# Erase saturation in a cylindrical memory cell

**Student:** During erase, holes enter the trap layer from the channel and electrons enter it from the gate. Why should the radii help to decide which charge remains?

**Lecturer:** Saturation balances total currents, and each total current is a density times a circumference. Take a long coaxial cell with its channel surface at $r_c$ and its metal gate at $r_g$. Between them, at $r_t$, lies one charged sheet, which stands for the nitride of the oxide–nitride–oxide stack. The premises are:

- Both oxides have permittivity $\varepsilon$ and hold no charge.
- Holes pass from the channel to the sheet, electrons pass from the gate to the sheet, and the sheet keeps them all. No other current flows.
- Fields count as positive outward. $V>0$ is the potential of the channel surface minus that of the gate surface.
- The current densities $J_h$ and $J_e$ are magnitudes.

The sheet charge per length $Q'$ then obeys

$$\frac{dQ'}{dt}=2\pi\left[r_cJ_h(E_c)-r_gJ_e(E_g)\right],$$

$$J_h=A_he^{-B_h/E_c},\qquad J_e=A_ee^{-B_e/E_g},$$

with positive constants $A_h,A_e,B_h,B_e$. $E_c$ is the field at the channel surface and $E_g$ the field at the gate surface.

**Student:** That is one equation with three unknowns: $Q'$, $E_c$ and $E_g$.

**Lecturer:** Electrostatics removes two of them. In a charge-free oxide $rE$ is constant, and across the sheet Gauss's law gives

$$r_gE_g-r_cE_c=q,\qquad q=\frac{Q'}{2\pi\varepsilon}.$$

Write $a=\ln(r_t/r_c)$ and $b=\ln(r_g/r_t)$. Integrating the field from channel to gate gives $V=a\,r_cE_c+b\,r_gE_g$, so

$$r_cE_c=\frac{V-bq}{a+b},\qquad r_gE_g=\frac{V+aq}{a+b}.$$

One variable, $q$, is left.

**Student:** Does the charge have to settle? It might run away.

**Lecturer:** Hold $V$ fixed and look at $-V/a<q<V/b$, where both fields are positive. Raising $q$ lowers $E_c$ and raises $E_g$, so the hole current falls and the electron current grows. Hence $dQ'/dt$ decreases steadily with $q$. It is positive near the lower end, where $J_e\to0$, and negative near the upper end, where $J_h\to0$. There is one zero between them, and the charge moves toward it from either side.

**Student:** Then you equate the exponents, $B_h/E_c=B_e/E_g$. But the balance also contains $r_g/r_c$. You can't just drop it.

**Lecturer:** Keep it, and take the logarithm of $r_cJ_h=r_gJ_e$:

$$\frac{B_e}{E_g}=\frac{B_h}{E_c}+\lambda,\qquad \lambda=\ln\frac{r_gA_e}{r_cA_h}.$$

With $\rho=r_g/r_c$ and $\beta=B_e/B_h$, this and Gauss's law give

$$Q'=2\pi\varepsilon r_cE_c\left[\frac{\rho\beta}{1+\lambda E_c/B_h}-1\right].$$

Now choose the model's prefactors so that $A_e/A_h=r_c/r_g$. Then $\lambda=0$, the exponents are equal, and

$$Q'=2\pi\varepsilon r_cE_c\left[\frac{r_g}{r_c}\frac{B_e}{B_h}-1\right]$$

holds without approximation within the model. The voltage equation supplies the field:

$$r_cE_c=\frac{V}{a+\rho\beta b},\qquad Q'=2\pi\varepsilon V\,\frac{\rho\beta-1}{a+\rho\beta b}.$$

**Student:** Numbers, please.

**Lecturer:** The radius ratio is $\rho=$ 1.5. The assumed parameters are:

- $r_c=$ 30 nm and $r_t=$ 36 nm
- relative permittivity 3.9 for both oxides
- $B_h=$ 25 V/nm and $B_e=$ 20 V/nm
- $V=$ 16 V

So $r_g=$ 45 nm, $\beta=$ 0.800 and $\rho\beta=$ 1.20. The fields at saturation are $E_c=$ 1.18 V/nm and $E_g=$ 0.948 V/nm. The sheet holds a net positive charge of 9.63 elementary charges per nm of cell length.

**Student:** But here $B_e<B_h$, so the gate barrier is the weaker one. Shouldn't electrons win?

**Lecturer:** In the planar limit they do. Let $r_c\to\infty$ at fixed oxide thicknesses and fixed $E_c$, keeping $\lambda=0$. Then $\rho\to1$, and the charge per area tends to $\varepsilon E_c(\beta-1)$, which is negative for $\beta<1$. In the cylinder the sign changes at $\rho=B_h/B_e$, here 1.25. Our ratio lies above that value, so holes remain. With no charge on the sheet, Gauss's law gives $E_g/E_c=r_c/r_g$, whereas saturation at $\lambda=0$ requires $E_g/E_c=\beta$. For $\beta>r_c/r_g$ the sheet must therefore hold positive charge.

**Student:** You tuned the prefactors to get a clean answer. What if they are equal?

**Lecturer:** Then $\lambda=\ln\rho$, and the formula with $\lambda$ applies. Compare both cases at the same $E_c$:

| Prefactors | $E_g/E_c$ | Bracket | Elementary charges per nm | $V$ needed (V) |
|---|---|---|---|---|
| $A_e/A_h=r_c/r_g$ | 0.800 | 0.200 | 9.63 | 16 |
| $A_e=A_h$ | 0.785 | 0.177 | 8.54 | 15.8 |

For equal prefactors, the formula without $\lambda$ overstates the charge by 12.8 percent.

**Student:** So what is the general statement?

**Lecturer:** If the prefactors depend on field, put their values at saturation into $\lambda$; the algebra is unchanged. The bracket tends to $\rho\beta-1$ when $\lambda E_c/B_h\to0$. That is the meaning of "similar prefactors": their logarithmic ratio, including the radii, must be small compared with the exponent $B_h/E_c$. The model with $\lambda=0$ sits on this limit at any positive $E_c$.

**Student:** And does a larger $r_g/r_c$ deepen the erase? At fixed voltage, a larger gate radius also changes $E_c$.

**Lecturer:** You have to say what is held fixed. At fixed $r_c$ and $E_c$, the model's bracket grows with slope $\beta$ in $\rho$. For equal constant prefactors and $\eta=E_c/B_h$,

$$\frac{d}{d\rho}\frac{\rho\beta}{1+\eta\ln\rho}=\beta\,\frac{1+\eta(\ln\rho-1)}{(1+\eta\ln\rho)^2},$$

which is positive for $\rho\ge1$ and $0<\eta<1$. Here $\eta=$ 0.0474.

At fixed $V$, $r_c$ and $r_t$, compare cells that each satisfy $\lambda=0$. Then

$$\frac{dQ'}{d\rho}=2\pi\varepsilon V\beta\,\frac{1+\ln\rho-\rho\beta}{(a+\rho\beta b)^2}.$$

The charge grows while $\rho\beta<1+\ln\rho$. In our cell the two sides are 1.20 and 1.41, so it is still growing.

**Student:** Past that point, would the erase become shallower?

**Lecturer:** The charge would fall, but the threshold voltage would not follow it. Define threshold by a fixed channel field. The voltage equation at fixed $E_c$ shows that the sheet charge moves the gate voltage down by

$$S=bq=V\,\frac{(\rho\beta-1)\,b}{a+\rho\beta b},$$

which is 1.59 V here. In the same comparison of cells,

$$\frac{dS}{d\rho}=V\,\frac{\beta b\ln\rho+a(\rho\beta-1)/\rho}{(a+\rho\beta b)^2}.$$

For $\rho\beta\ge1$ this is positive. A larger radius ratio therefore deepens the erase, measured as threshold shift, even where the stored charge has begun to fall.

The stored charge peaks near $\rho=$ 2.28 and then falls slowly, while the threshold shift keeps rising. The curves show $Q'/(2\pi\varepsilon V)$ and $S/V$ against the radius ratio for cells with $\lambda=0$, at fixed $V=$ 16 V, $r_c=$ 30 nm, $r_t=$ 36 nm and $\beta=$ 0.800.

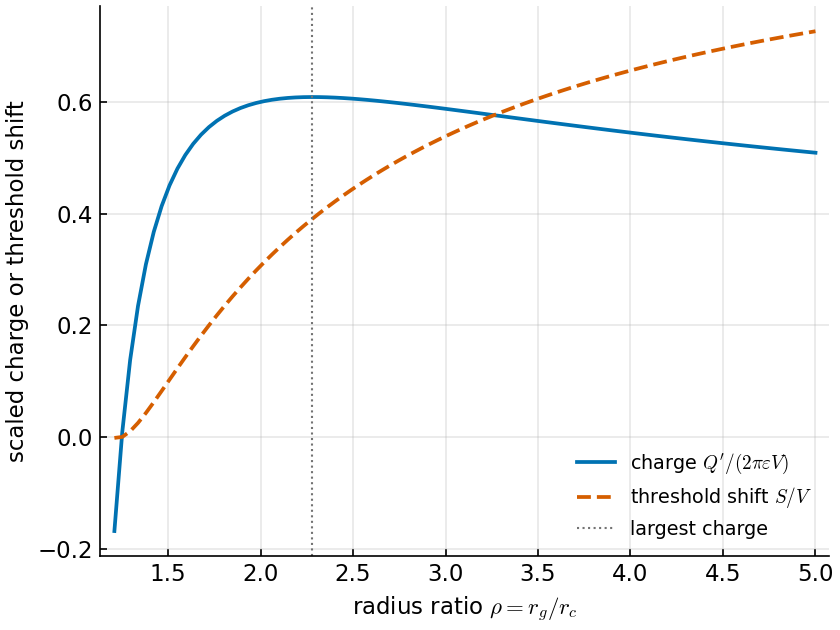

